Dear colleague,

The last-collision radius on the axis of your vapour plume is R = N s g/(π v²), where N is the number of atoms leaving the source per second, s the collision cross-section, g the mean relative speed of the atoms and v their radial speed. It marks the distance beyond which an atom expects one more collision. Below I derive it from stated premises, extend it to a surface around the source, and then put a substrate in the way.

1. PREMISES

(a) The source is a point on a flat plane and emits steadily into the half-space above it. The angle θ is measured from the normal to that plane, which I call the axis, and r is the distance from the source.

(b) The number of atoms emitted per second and per unit solid angle is proportional to cos θ. This angular law holds throughout the part of the plume in which collisions are counted.

(c) Every atom is assigned the same outward speed v along its ray. This speed sets both the density of the plume and the time an atom takes to advance, and it stays assigned to the atom after a collision.

(d) Random motion about this outward flow enters through the mean relative speed g between an atom and its neighbours. I take g to be the same at every position.

(e) The cross-section s does not depend on the relative speed. The collisions counted are those between two vapour atoms.

(f) Until section 6 the plume extends to infinity without meeting a surface.

The speeds v and g are separate parameters. The first carries an atom away from the source, while the second brings it together with its neighbours.

2. DENSITY OF THE PLUME

Write the emission per unit solid angle as C cos θ. The constant C follows from the total rate. A ring of directions between θ and θ + dθ has solid angle 2π sin θ dθ, so

   N = ∫ C cos θ · 2π sin θ dθ,   θ from 0 to π/2.

The integral of cos θ sin θ over this range is 1/2, because its antiderivative is (sin² θ)/2. Hence N = πC, and the emission per unit solid angle is

   (N/π) cos θ.

Now take a small patch of a sphere of radius r, seen from the source under the solid angle dΩ. Its area is r² dΩ. Atoms of density n moving outward at speed v cross it at the rate n v r² dΩ. In steady flow this equals the emission into the same solid angle, (N/π) cos θ dΩ. Equating the two gives

   n(r,θ) = N cos θ/(π v r²).   (1)

The density falls as 1/r² because the same stream of atoms spreads over a growing area. A faster stream is also more dilute, which supplies the first factor 1/v.

3. COLLISION RATE OF ONE ATOM

Follow one tagged atom for a short time dt. Sort its neighbours into classes, where class i has density n_i and speed g_i relative to the tagged atom. A neighbour of class i collides with it during dt if its centre lies in a cylinder of cross-section s and length g_i dt. The expected number of such neighbours is n_i s g_i dt. Summed over classes, the expected number of collisions is

   Σ n_i s g_i dt = n s g dt,   with g = Σ n_i g_i/n.

The tagged atom therefore collides at the rate

   ν = n s g.   (2)

A factor 1/2 appears if you count collisions per unit volume instead. There are n atoms per unit volume, each colliding at the rate ν, but every collision involves two of them. The number of collisions per unit volume and time is therefore n² s g/2. Our question concerns the future of one atom, so equation (2) is the rate to use, without the 1/2.

4. EXPECTED NUMBER OF LATER COLLISIONS

By premise (c), the tagged atom needs the time dr/v to advance from r to r + dr. On this step it expects n s g dr/v collisions. Expected numbers add, whether or not the collisions on different steps are independent. The expected number K of collisions after the atom has passed r is therefore

   K(r,θ) = ∫ n(r′,θ) (s g/v) dr′,   r′ from r to ∞.

Insert equation (1) and take the constants out of the integral:

   K(r,θ) = [N s g cos θ/(π v²)] ∫ dr′/r′²,   r′ from r to ∞.

The remaining integral is 1/r, so

   K(r,θ) = N s g cos θ/(π v² r).   (3)

The second factor 1/v has now appeared: a faster atom spends less time in each layer of the plume. Together with the dilution in equation (1), this makes the count fall as 1/v² when g is held fixed.

On the axis cos θ = 1. Setting K = 1 gives the result:

   R = N s g/(π v²).   (4)

The dimensions agree. N s g has the dimension length³/time², and division by v² leaves a length. With s, g and v held fixed, R is proportional to N, so doubling the emission rate doubles the radius.

If you control the mass W evaporated per second, and m is the mass of one atom, then N = W/m and

   R = W s g/(π m v²).   (5)

There is a local way to read the same radius. The distance an atom advances per expected collision is ℓ = v/(n s g). On the axis, equations (1) and (4) turn this into

   ℓ(r) = r²/R.

At r = R this distance equals R itself. Closer in, ℓ is shorter than the distance to the source; farther out, it is longer. The last-collision radius is thus the place where the advance per collision matches the distance already travelled.

5. THE SURFACE, AND WHAT "LAST" MEANS

Away from the axis, K = 1 in equation (3) gives

   r = R cos θ.   (6)

To see its shape, let z be the height above the source plane and x the distance from the axis. Then z = r cos θ and r² = x² + z². Multiplying equation (6) by r gives x² + z² = R z, or

   x² + (z − R/2)² = (R/2)².

The last-collision surface is a sphere of diameter R that touches the source plane at the source. Its highest point lies on the axis at the height R. Oblique rays reach the surface sooner because they carry less vapour.

One expected collision does not mean that each atom has one. To obtain probabilities, I add a premise for this section: collisions on separate stretches of the path are independent. Cut the path beyond r into j stretches, each with the expected number K/j. For large j, the probability of a collision on one stretch is K/j, up to terms that vanish faster than 1/j. The probability of no later collision is then

   P = lim (1 − K/j)^j = exp(−K),   j → ∞.

On the axis K = R/r, and therefore

   P(r) = exp(−R/r).   (7)

At r = R this is 1/e, or 36.8 percent. That share of the atoms has made its last collision by the time it passes R, while the rest will collide again. The radius by which half the atoms have finished follows from exp(−R/r) = 1/2, which gives r = R/ln 2. Since ln 2 is less than 1, this median radius lies outside R. So R is defined by a mean count, and should not be read as a sharp boundary between colliding and free vapour.

6. A SUBSTRATE AT A FINITE DISTANCE

Now put a substrate across the axis at the distance D from the source. Let each arriving atom stick, and let the plume in front of the substrate keep the density of equation (1). Collisions beyond D no longer occur, so the upper limit of the integral becomes D. On the axis the expected number of collisions still to come is

   K_D(r) = R (1/r − 1/D).

Setting this equal to one gives 1/r = 1/R + 1/D. The radius at which one collision remains before the substrate is

   R_D = R D/(R + D).   (8)

This is smaller than both R and D. As D grows without limit, R_D tends to R and equation (4) returns. As N grows at fixed D, R_D tends to D, so it does not stay proportional to the rate. The linear law belongs to the open plume, while equation (8) tells you where the same criterion falls in front of your substrate.

7. TITANIUM AT 0.02 g/s

Take the atomic mass m = 47.867 amu and a substrate distance D = 300 mm. For the model plume I assume a cross-section s = 0.5 nm², a radial speed v = 1000 m/s and a mean relative speed g = 400 m/s. The radii below depend on these three assumed parameters and are results of the model, not measured properties of titanium vapour.

The emission rate is

   N = W/m = 2.52 × 10²⁰ atoms per second.

Equation (4) then gives the last-collision radius on the axis of the open plume:

   R = N s g/(π v²) = 16.0 mm.

The surface of equation (6) is a sphere of this diameter resting on the source. At its top, equation (1) gives a vapour density of 3.12 × 10¹⁴ cm⁻³. The median radius from section 5 is 23.1 mm.

With the substrate in place, equation (8) moves the point of one remaining collision to R_D = 15.2 mm. If you double the evaporation rate and keep s, g and v fixed, R rises to 32.0 mm, twice its former value. R_D rises to 28.9 mm, which is 1.90 times its former value.

The radius on the axis at which one collision remains is plotted against the evaporation rate W, for the open plume (R) and for the plume with a substrate at D = 300 mm (R_D), with s = 0.5 nm², v = 1000 m/s and g = 400 m/s held fixed. At low rates the two curves nearly coincide; at high rates R keeps rising in proportion to W, while R_D levels off towards D. R reaches the substrate distance at W = 0.375 g/s, where R_D is half of D.

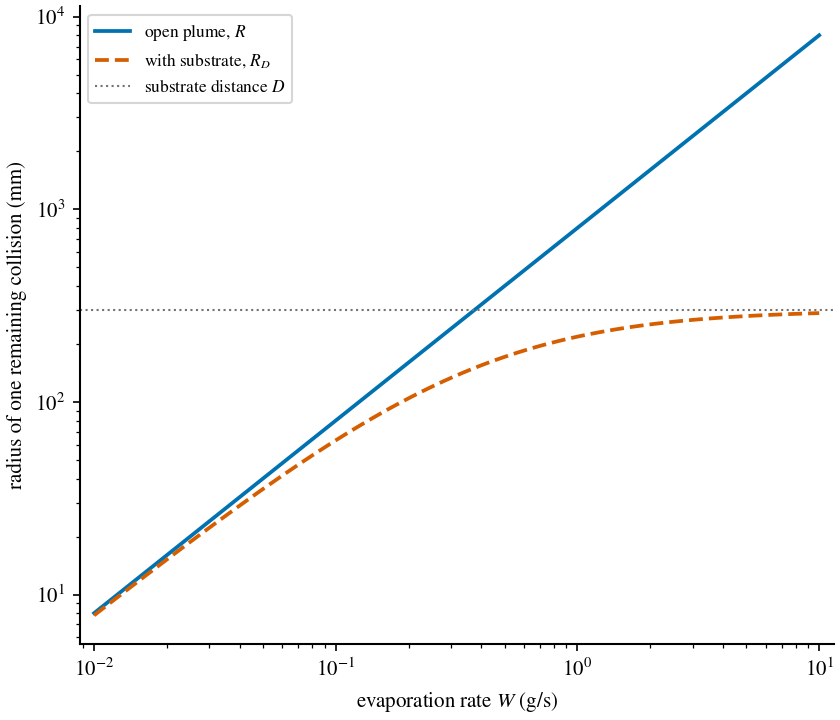

